# How much of a lone pair does the acceptor get?

When a donor's lone pair bonds to an empty acceptor orbital, formal charges record the transfer of one electron. The map tests that bookkeeping in a two-orbital model: both electrons occupy the lower mixed orbital, and overlap is neglected. The number of electrons that end up on the acceptor is $t = 1-\Delta/\sqrt{\Delta^2+4\beta^2}$, where $\Delta$ is the acceptor's energy above the donor's and $\beta$ the coupling strength. The black dot uses round illustrative values, not parameters fitted to a molecule.

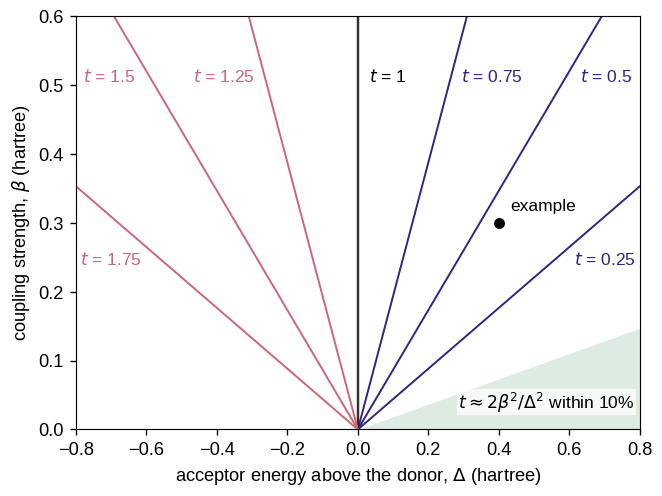

**1. If both energies at the dot are halved, how does the transfer change?**

It doesn't. The dot moves to (0.2, 0.15), on the same straight line through the origin, and every such ray from the origin has a single $t$. Scaling both energies rescales the energy levels but leaves the orbital mixture alone. Only the ratio $\beta/\Delta$ and the sign of $\Delta$ matter.

**2. Can stronger coupling alone push the transfer past one electron?**

No. Go straight up from the dot: you soon cross $t=0.5$, but the $t=1$ line is vertical, so you never reach it. Now go up at $\Delta=-0.4$. There $t$ *falls*, through 1.75 and then 1.5. Coupling doesn't pump electrons towards the acceptor; it evens out the sharing. To pass one electron, the acceptor orbital must lie below the donor orbital.

**3. How small must the transfer be before $2\beta^2/\Delta^2$ is a safe shortcut?**

Read the upper edge of the green wedge at the right-hand border: $\beta\approx0.15$ at $\Delta=0.8$. The shortcut gives $2(0.15/0.8)^2\approx0.07$. It is 10% too high there, so the true transfer is about 0.06 electron. Since the edge is itself a ray, that limit holds all along it. At the dot, well outside the wedge, the shortcut gives $2(0.3/0.4)^2\approx1.1$ electrons, whereas the full formula gives 0.445. The shortcut would wrongly suggest that the formal charges were nearly literal.

**4. What is $t$ at the origin, where all the lines meet?**

It has no definite value. With equal energies and no coupling, every mixture of the two orbitals has the same energy.

The approach to that point is revealing. At $\beta=0.6$, the lines $t=0.5$ and $t=1.5$ are about 1.4 hartree apart; at $\beta=0.3$, about 0.7. The weaker the coupling, the smaller the change in $\Delta$ that moves a whole electron. At zero coupling, the model switches abruptly from $t=0$ to $t=2$ as $\Delta$ changes sign.

That switch is where the model should be trusted least. It has no explicit electron repulsion, which penalizes putting both electrons in one orbital. With weak coupling and nearly equal orbital energies, repulsion can instead favour one electron on each side, a state that two electrons in a single shared orbital cannot properly describe.